\section*{Warpage of a thinned silicon die from shadow moir\'e fringes}

A thinned silicon die carries an opaque matt layer and lies below a flat grating, with the layer facing the grating. Light passes through the grating to the layer, and a camera looks at the layer through the same grating. The bright fringes in the image are lines of equal gap. The task is to infer the curvature, the tilt and the warpage of the die along one line from the positions of these fringes.

\subsection*{Set-up and readings}

The grating plane is $z=0$, and $z$ increases towards the die. The grating lines run along $y$, and $x$ runs across them. The lines are ruled on the face towards the die, with pitch $p=50~\mu\mathrm{m}$. Source and camera are distant, so each has one direction for the whole die. Both directions lie in the $xz$ plane, on opposite sides of the grating normal. In the air gap the light makes the angle $\alpha=45^\circ$ with the normal, and the line of sight makes the angle $\beta=30^\circ$.

The readings follow a straight line marked on the layer along $y$. The die spans $L=20$~mm on this line, with $y=0$ at its middle. All readings and instrument settings here are made for the exercise, and positions are rounded to the nearest tenth of a millimetre. The index $m$ counts bright fringes outwards from the innermost pair.

\begin{center}
\begin{tabular}{ccc}
$m$ & left fringe $y_m^-$ (mm) & right fringe $y_m^+$ (mm)\\ \hline
0 & $-2.6$ & $1.0$\\
1 & $-6.2$ & $4.6$\\
2 & $-8.2$ & $6.5$\\
3 & $-9.7$ & $8.1$\\
4 & none on the die & $9.4$
\end{tabular}
\end{center}

The grating is then raised by $\delta=20~\mu\mathrm{m}$ away from the die while the pair $m=3$ is followed. The pair moves to $-8.8$~mm and $7.2$~mm.

Each position has an independent standard error $\sigma_y=0.05$~mm, rounding included. The two angles have independent standard errors $\sigma_\alpha=\sigma_\beta=0.5^\circ$. The pitch and the lift are taken as free of error.

\subsection*{The fringe equation}

Take a point of the layer at $x$ with gap $w$. The source is on the side of negative $x$, so the ray that reaches this point crossed the grating at $u=x-w\tan\alpha$. The camera is on the side of positive $x$, so the line of sight crosses the grating at $v=x+w\tan\beta$. The two crossings are separated by
\begin{equation}
v-u=wS,\qquad S=\tan\alpha+\tan\beta .
\end{equation}

Geometrical optics is assumed. Let the grating transmit the fraction $T(x)=\tfrac12[1+\cos(2\pi x/p)]$ of the light. During the exposure the grating moves in its own plane, across its lines, at constant speed through a whole number of pitches. The gap stays the same, and the grating lines themselves are averaged out. If the layer scatters with the same strength at all its points, the recorded brightness is proportional to
\begin{equation}
\frac1p\int_0^p T(u+s)\,T(v+s)\,ds
=\frac14+\frac18\cos\!\left(\frac{2\pi wS}{p}\right).
\end{equation}
The terms of the product that still contain $s$ average to zero, and the term in $v-u$ remains. The brightness is greatest where $wS$ is a whole number of pitches:
\begin{equation}
w=N\Lambda,\qquad \Lambda=\frac{p}{\tan\alpha+\tan\beta},\qquad N=0,1,2,\dots
\end{equation}
Here $N=0$ means contact. For the given settings, neighbouring orders differ in gap by $\Lambda=31.7~\mu\mathrm{m}$.

A layer of uniform thickness, measured along $z$, changes the gap by a constant. It therefore leaves the inferred slope and curvature equal to those of the die surface beneath it.

\subsection*{From fringe positions to shape}

Model the gap along the marked line by a parabola,
\begin{equation}
w(y)=w_e+\tfrac12\kappa(y-y_e)^2 ,
\end{equation}
with extremum $w_e$ at $y_e$. The parameter $\kappa=d^2w/dy^2$ is the curvature in the approximation of small slope. The tilt at the middle of the die is
\begin{equation}
\theta=w'(0)=-\kappa y_e .
\end{equation}

Let the innermost pair have the unknown order $N_0$. Further out the order is $N_0+\varepsilon m$, where $\varepsilon=+1$ if the gap grows outwards and $\varepsilon=-1$ if it shrinks. Setting $w=(N_0+\varepsilon m)\Lambda$ gives two positions $y_m^\pm=y_e\pm d_m$, with
\begin{equation}
d_m^2=\frac{2}{\kappa}\left[(N_0+\varepsilon m)\Lambda-w_e\right].
\end{equation}
Two simple combinations of the readings now separate the unknowns:
\begin{equation}
c_m=\frac{y_m^++y_m^-}{2}=y_e,\qquad
d_m=\frac{y_m^+-y_m^-}{2}.
\end{equation}
The midpoints give $y_e$. The squares $q_m=d_m^2$ lie on a straight line in $m$ with slope
\begin{equation}
g=\frac{2\varepsilon\Lambda}{\kappa}>0 .
\end{equation}

Neither combination needs $N_0$. Adding 1 to $N_0$ and $\Lambda$ to $w_e$ leaves all fringe positions unchanged, so this single image fixes the shape but not the absolute gap. It does not fix $\varepsilon$ either, because reversing both $\varepsilon$ and $\kappa$ leaves $g$ unchanged.

The lift settles the sign. It adds $\delta$ to the gap everywhere, so a fringe of fixed order moves to a half-distance $d'$ with
\begin{equation}
d'^2=d_3^2-\frac{2\delta}{\kappa}.
\end{equation}
The half-distance fell from $8.90$~mm to $8$~mm. Hence $\kappa>0$ and $\varepsilon=+1$: the gap grows outwards, and the coated face is convex towards the grating.

\subsection*{Inferring the parameters}

The four complete pairs give:

\begin{center}
\begin{tabular}{cccc}
$m$ & $c_m$ (mm) & $d_m$ (mm) & $q_m$ (mm$^2$)\\ \hline
0 & $-0.800$ & $1.80$ & $3.24$\\
1 & $-0.800$ & $5.40$ & $29.16$\\
2 & $-0.850$ & $7.35$ & $54.02$\\
3 & $-0.800$ & $8.90$ & $79.21$
\end{tabular}
\end{center}

The standard error of one midpoint is $\sigma_y/\sqrt2$. Each midpoint lies within two such errors of the mean, $\bar c=-0.812$~mm, as the parabola requires.

A least-squares line with equal weights has the slope
\begin{equation}
g=\sum_{m=0}^{3}b_mq_m,\qquad
b_m=\frac{m-\frac32}{5},
\end{equation}
since $\sum_m(m-\frac32)^2=5$. The readings give $g=25.3~\mathrm{mm}^2$. The curvature and the tilt follow:
\begin{equation}
\kappa=\frac{2\Lambda}{g}=2.51~\mathrm{m}^{-1},
\qquad
\theta=-\kappa\bar c=2.04~\mathrm{mrad}.
\end{equation}

Define the warpage $B$ as the largest distance, along $z$, between the surface and the chord through its two ends. For the parabola,
\begin{equation}
w_{\rm chord}(y)-w(y)=\frac{\kappa}{2}\left(\frac{L^2}{4}-y^2\right).
\end{equation}
The tilt has dropped out. The distance is greatest at $y=0$, so
\begin{equation}
B=\frac{\kappa L^2}{8}=125~\mu\mathrm{m}.
\end{equation}

The gap above its minimum, $w-w_e$, is plotted along the marked line for $\kappa=2.51~\mathrm{m}^{-1}$ and $y_e=\bar c=-0.812$~mm, with the chord through the two ends of the die. The paired fringes, drawn at heights spaced by $\Lambda=31.7~\mu\mathrm{m}$ with the innermost height taken from the fitted line, lie close to the parabola. The chord rises to the right because of the tilt, and its vertical distance from the parabola at $y=0$ is the warpage $B$.

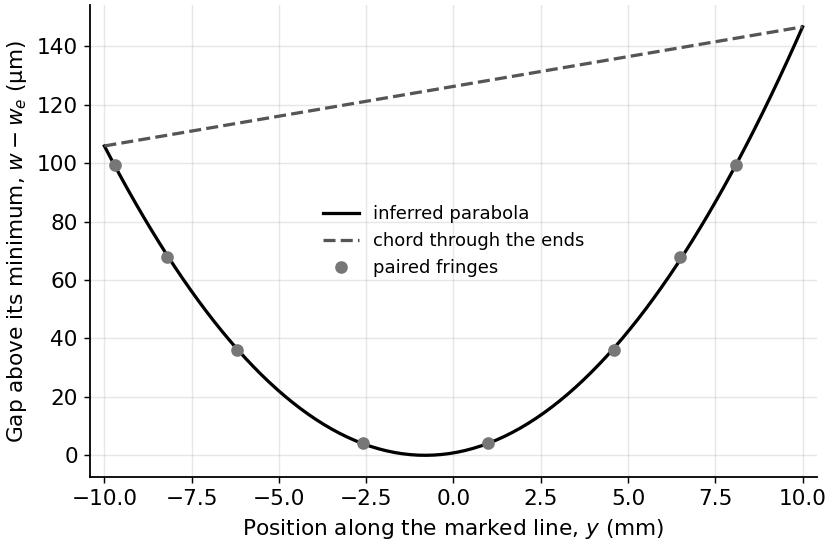

\subsection*{How errors in the data carry through}

\textbf{Position errors.} A small change of one reading, $y_m^+$ or $y_m^-$, changes $q_m$ by $d_m$ or $-d_m$ times that change. The eight errors are independent, so to first order
\begin{equation}
\sigma_g^2=2\sigma_y^2\sum_{m=0}^{3}b_m^2d_m^2 .
\end{equation}
This gives $\sigma_g/g=0.80\,\%$. Squaring $d_m$ adds no bias to the slope: for errors of zero mean, the expected value of each $q_m$ rises by the same amount $\sigma_y^2/2$, and $\sum_mb_m=0$.

\textbf{Angle errors.} Differentiating $\Lambda=p/S$ gives
\begin{equation}
\frac{d\Lambda}{\Lambda}=-\frac{1}{S}\left(\frac{d\alpha}{\cos^2\alpha}+\frac{d\beta}{\cos^2\beta}\right),
\end{equation}
with the angle changes in radians. Therefore
\begin{equation}
\frac{\sigma_\Lambda}{\Lambda}=\frac1S\sqrt{\frac{\sigma_\alpha^2}{\cos^4\alpha}+\frac{\sigma_\beta^2}{\cos^4\beta}}=1.3\,\% .
\end{equation}
This part is larger than the part from the positions. It scales all orders together, so reading more fringes at the same angle settings does not reduce it.

\textbf{Curvature and warpage.} Both are proportional to $\Lambda/g$. With $L$ taken as free of error,
\begin{equation}
\frac{\sigma_B}{B}=\frac{\sigma_\kappa}{\kappa}
=\sqrt{\left(\frac{\sigma_g}{g}\right)^2+\left(\frac{\sigma_\Lambda}{\Lambda}\right)^2}
=1.6\,\% .
\end{equation}

\textbf{Tilt.} The mean of four midpoints has the standard error $\sigma_{\bar c}=\sigma_y/\sqrt8$. The sum and the difference of two readings with equal, independent errors are uncorrelated, so the errors of $\bar c$ and $g$ are uncorrelated to first order. Hence
\begin{equation}
\frac{\sigma_\theta}{|\theta|}=\sqrt{\left(\frac{\sigma_\kappa}{\kappa}\right)^2+\left(\frac{\sigma_{\bar c}}{\bar c}\right)^2}=2.7\,\% .
\end{equation}

The inferred values with their standard errors are:

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\ \hline
Curvature $\kappa$ (m$^{-1}$) & $2.51$ & $0.04$\\
Tilt $\theta$ (mrad) & $2.04$ & $0.05$\\
Warpage $B$ ($\mu$m) & $125.4$ & $1.9$
\end{tabular}
\end{center}

\subsection*{Two checks with readings outside the fit}

\textbf{The unpaired fringe.} The fitted line, extended to $m=4$, gives
\begin{equation}
d_4=\sqrt{\bar q+\tfrac52g}=10.2~\mathrm{mm},
\end{equation}
where $\bar q$ is the mean of the four $q_m$. The right fringe should then lie at $\bar c+d_4=9.41$~mm. The reading differs from this by less than $\sigma_y$. The left partner would lie at $\bar c-d_4=-11.0$~mm, which is beyond the edge of the die. This accounts for the missing entry in the table.

\textbf{The lift as a second gauge.} Solving the lift relation for the curvature gives
\begin{equation}
\kappa_\delta=\frac{2\delta}{d_3^2-d'^2}=2.63~\mathrm{m}^{-1}.
\end{equation}
Neither the pitch nor the angles enter. Position errors give, to first order,
\begin{equation}
\frac{\sigma_{\kappa_\delta}}{\kappa_\delta}
=\frac{\sqrt2\,\sigma_y\sqrt{d_3^2+d'^2}}{d_3^2-d'^2}
=5.6\,\% .
\end{equation}
The two curvatures differ by less than $\sigma_{\kappa_\delta}$. The lift thus supports the scale $\Lambda$ obtained from the grating pitch and the two angles, within the error of this second gauge.